# How low can the sheet resistance of an implanted layer go?

**Student:** My boron extension is 20 nm deep. If I double the implanted dose, I expect half the sheet resistance.

**Lecturer:** Sheet resistance counts holes, not boron atoms. Suppose the anneal leaves at most a density $n_{\max}$ of electrically active boron at any point, and the rest sits in clusters that supply no holes. Then the extra dose may buy you nothing. Let's fix the conventions:

- $z$ is the depth, from the surface at $0$ to the junction at $x_j$.
- $n(z)$ is the local carrier density, here of holes, with $0\le n(z)\le n_{\max}$.
- $\mu(n)$ is the mobility, positive, continuous and set by the local density alone.
- $q>0$ is the elementary charge.
- Current flows parallel to the surface, and the junction confines it to $0<z<x_j$.

## Problem 1: From profile to sheet resistance

A rectangle of the layer has length $L$ along the current and width $W$. The lateral field is the same at every depth. Find the resistance and the sheet resistance $R_s$, defined as the resistance of a square, $L=W$.

**Solution.** A voltage $V$ gives the field $V/L$. The current density at depth $z$ is

$$j(z)=q\,n(z)\,\mu(n(z))\,\frac{V}{L}.$$

Integrating over the cross-section gives

$$I=W\int_0^{x_j} j\,dz=\frac{W}{L}\,V\,q\int_0^{x_j} n\,\mu(n)\,dz.$$

Hence $V/I=(L/W)\,R_s$ with

$$R_s=\frac{1}{q\displaystyle\int_0^{x_j} n\,\mu(n)\,dz}.$$

**Student:** So I need the whole profile before I can say anything. An anneal gives me a solubility and a junction depth, not a profile.

**Lecturer:** You need the profile for the value. For a lower bound, those two numbers and the function $\mu(n)$ are enough.

## Problem 2: A bound without the profile

Show that every profile allowed by the premises obeys

$$R_s\ge\frac{1}{q\,x_j\,M},\qquad M=\max_{0\le n\le n_{\max}} n\,\mu(n),$$

and find a profile that attains equality.

**Solution.** The function $n\mu(n)$ is continuous on a closed, bounded interval, so it has a maximum $M$ there, reached at some density $n^*$. Since $\mu>0$, we have $M>0$. At each depth $n(z)$ lies in the interval, so $n\mu(n)\le M$. Therefore

$$x_jM-\int_0^{x_j}n\,\mu(n)\,dz=\int_0^{x_j}\bigl[M-n\,\mu(n)\bigr]dz\ge 0.$$

The integral in $R_s$ is at most $x_jM$, and taking the reciprocal gives the bound. For the uniform profile $n(z)=n^*$ the bracket vanishes at every depth, so $R_s=1/(q\,x_jM)$.

**Student:** I could pack the carriers into a thin, very conductive sheet near the surface. Surely that beats a uniform layer.

**Lecturer:** How conductive can your thin sheet be?

**Student:** Its local conductivity is $q\,n\mu(n)$, so at most $qM$. And whatever lies outside the sheet is at most $qM$ too. Fine, the sheet gains nothing. But clusters scatter holes as well. Then your $\mu(n)$ is wrong.

**Lecturer:** Suppose clusters lower the mobility to some $\tilde\mu\le\mu(n)$. Then $n\tilde\mu\le n\mu(n)\le M$, and the inequality survives. Equality then needs a layer at $n^*$ whose mobility has not been lowered.

**Student:** One simplification, then. More carriers conduct better, so $M=n_{\max}\,\mu(n_{\max})$. Why carry a maximum around?

**Lecturer:** Because mobility can fall faster than density rises. Let's test your shortcut on a model.

## Problem 3: Where the maximum sits

Take the assumed mobility law

$$\mu(n)=\frac{\mu_1}{1+(n/n_1)^2}$$

with positive constants $\mu_1$ and $n_1$. Find $M$ as a function of $n_{\max}$.

**Solution.** Differentiate the product:

$$\frac{d}{dn}\bigl[n\,\mu(n)\bigr]=\mu_1\,\frac{1-(n/n_1)^2}{\bigl[1+(n/n_1)^2\bigr]^2}.$$

The slope is positive below $n_1$ and negative above it. So the maximum lies at the cap as long as $n_{\max}\le n_1$, and at $n_1$ once the cap exceeds it:

$$M=\begin{cases}\dfrac{\mu_1 n_{\max}}{1+(n_{\max}/n_1)^2}, & n_{\max}\le n_1,\\[2ex] \dfrac{\mu_1 n_1}{2}, & n_{\max}>n_1.\end{cases}$$

A check without calculus is the identity

$$\frac{\mu_1n_1}{2}-n\,\mu(n)=\frac{\mu_1n_1}{2}\,\frac{(1-n/n_1)^2}{1+(n/n_1)^2}\ge0,$$

with equality at $n=n_1$.

**Student:** So above $n_1$ my shortcut gives too small an $M$.

**Lecturer:** And therefore too large a resistance. You would declare a layer impossible that a uniform density $n_1$ delivers.

**Student:** My profile isn't uniform, though. What does grading cost?

## Problem 4: The price of a graded profile

With the same mobility law, let the density fall linearly from the cap to zero, $n(z)=n_{\max}(1-z/x_j)$. Find $R_s$ and, for $n_{\max}\le n_1$, its ratio to the bound.

**Solution.** Use $n$ as the integration variable, with $dz=-(x_j/n_{\max})\,dn$:

$$\int_0^{x_j}n\,\mu(n)\,dz=\frac{x_j}{n_{\max}}\int_0^{n_{\max}}\frac{\mu_1 n\,dn}{1+(n/n_1)^2}=\frac{x_j\mu_1n_1^2}{2n_{\max}}\ln\!\left(1+\frac{n_{\max}^2}{n_1^2}\right).$$

Thus

$$R_s^{\rm lin}=\frac{2n_{\max}}{q\,x_j\mu_1n_1^2\,\ln(1+n_{\max}^2/n_1^2)}.$$

Write $r=n_{\max}/n_1\le1$. Multiplying by $q\,x_jM$, with the first form of $M$ from Problem 3, gives

$$\frac{R_s^{\rm lin}}{R_s^{\rm bound}}=\frac{2r^2}{(1+r^2)\ln(1+r^2)}.$$

As $r\to0$ the logarithm approaches $r^2$ and the ratio tends to 2. In that limit the mobility is constant, and the linear profile holds half the carriers of the uniform one.

**Student:** Good. Now give me numbers for my extension.

**Lecturer:** For a model of it. The mobility law and the solubility are assumptions, so the resistances belong to the model and not to measured silicon.

## Problem 5: The boron extension

A boron-doped source-drain extension in silicon has $x_j=$ 20 nm and an implanted dose $Q=$ 2 × 10¹⁵ cm$^{-2}$, all of it within the layer. Assume

- an active solubility $n_{\max}=$ 10²⁰ cm$^{-3}$,
- $\mu_1=$ 50 cm$^2$/(V s),
- $n_1=$ 3 × 10²⁰ cm$^{-3}$.

(a) Find the lowest sheet resistance and the largest active fraction of the dose.

(b) The target is 500 Ω per square. Which depth at this solubility, or which solubility at this depth, is the least that permits it?

(c) Another anneal is assumed to raise the cap to 6 × 10²⁰ cm$^{-3}$. Find the new bound, and compare it with a uniform layer at the cap and with a linear profile starting at the cap.

**Solution (a).** The cap lies below $n_1$, so the maximum sits at the cap:

$$R_s\ge\frac{1+(n_{\max}/n_1)^2}{q\,x_j\,\mu_1\,n_{\max}}.$$

This gives 694 Ω per square. The layer holds at most $n_{\max}x_j=$ 2.00 × 10¹⁴ holes per cm$^2$, which is 10 % of the dose. The linear profile of Problem 4 would have 1320 Ω per square, or 1.90 times the bound.

**Student:** I had estimated $1/(qQ\mu_1)$, which is 62.4 Ω per square.

**Lecturer:** That counts every boron atom as a hole and keeps the mobility at $\mu_1$. It lies below the bound, so no allowed profile reaches it. Double $Q$, and your estimate halves while the bound stays put, because $Q$ does not appear in it.

**Solution (b).** At fixed solubility the bound is proportional to $1/x_j$. With $R_t$ the target, the least depth is

$$x_{\rm need}=\frac{1}{q\,M R_t},$$

which is 27.7 nm. To keep the original depth instead, the bound must come down to $R_t$. With $s=n_{\max}/n_1\le1$ this requires

$$\frac{s}{1+s^2}=K,\qquad K=\frac{1}{q\,x_j\,\mu_1n_1R_t},$$

or $Ks^2-s+K=0$. Since $M$ rises with the cap up to $n_1$, the least cap belongs to the smaller root:

$$s=\frac{1-\sqrt{1-4K^2}}{2K}.$$

Here $K=$ 0.416, below the limit $1/2$ for a real root, and the least solubility is $s\,n_1=$ 1.61 × 10²⁰ cm$^{-3}$. A uniform layer at that density meets the target exactly.

**Solution (c).** The cap now exceeds $n_1$, so $M=\mu_1n_1/2$ and

$$R_s\ge\frac{2}{q\,x_j\,\mu_1n_1}.$$

The three layers compare as follows.

| Profile | Holes per cm$^2$ | $R_s$ (Ω per square) |
|---|---|---|
| uniform at $n_1$ (the bound) | 6.00 × 10¹⁴ | 416 |
| linear, from the cap to zero | 6.00 × 10¹⁴ | 517 |
| uniform at the cap | 1.20 × 10¹⁵ | 520 |

**Student:** The last row has the most holes and the highest resistance. Even the sloping profile beats it, with half the holes!

**Lecturer:** In this model the uniform layer at the cap sits beyond the maximum of $n\mu(n)$. The sloping profile passes through the maximum on its way down. Your shortcut would have called the last row the lowest possible resistance, and the two rows above it refute that.

**Student:** And raising the cap still further?

**Lecturer:** Leaves the bound where it is, since $M$ no longer depends on $n_{\max}$ once the cap has passed $n_1$. At fixed $\mu(n)$, the remaining way to lower the bound is a larger $x_j$.

The lower bound stops falling once the cap passes $n_1$. It is plotted against $n_{\max}$ with the sheet resistances of the two profiles that start at the cap, all for $x_j=$ 20 nm, $\mu_1=$ 50 cm$^2$/(V s) and $n_1=$ 3 × 10²⁰ cm$^{-3}$. The uniform layer at the cap follows the bound up to $n_1$, then turns upward and eventually crosses above the linear profile.

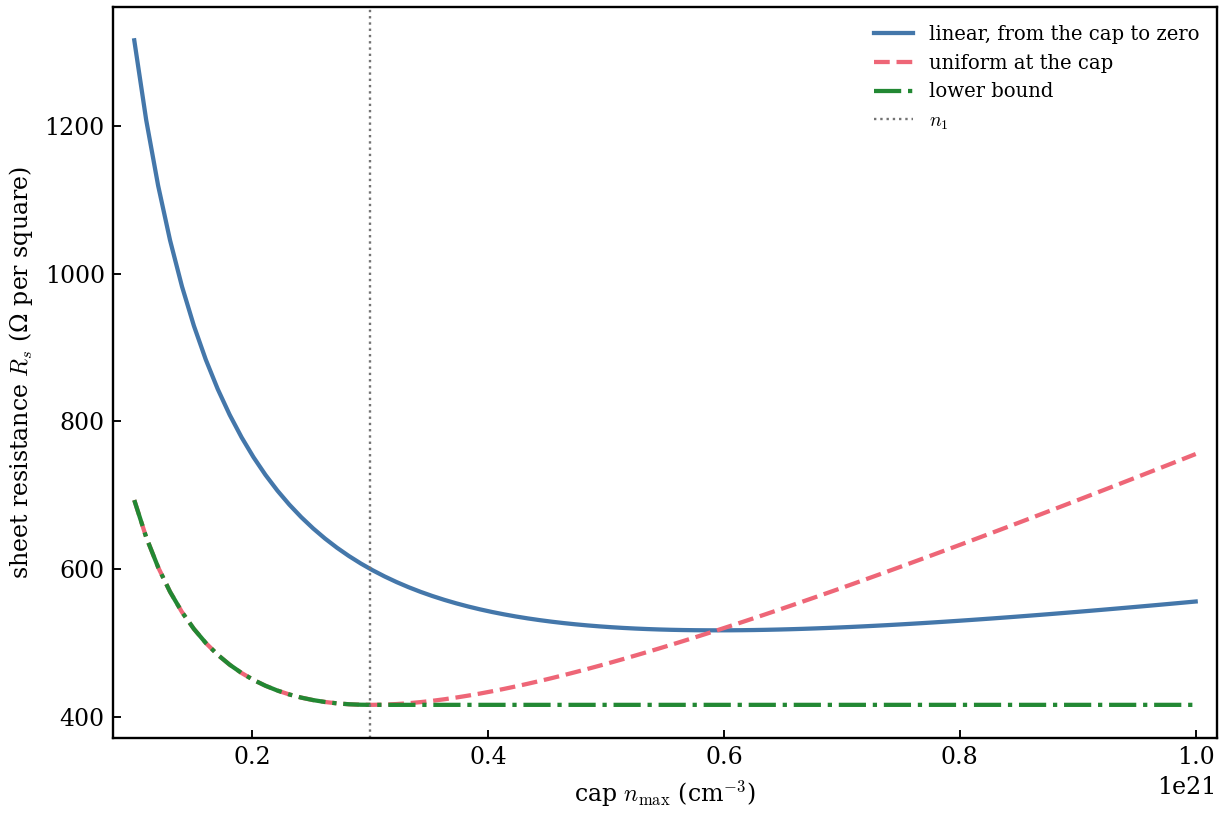

**Student:** So I quote the junction depth, the active solubility and the mobility law, and from them

$$R_s\ge\frac{1}{q\,x_j\,\max_{0\le n\le n_{\max}}n\,\mu(n)}.$$

**Lecturer:** Yes. To attain it, fill the layer uniformly to the density that maximises $n\mu(n)$, which need not be the highest density the anneal allows.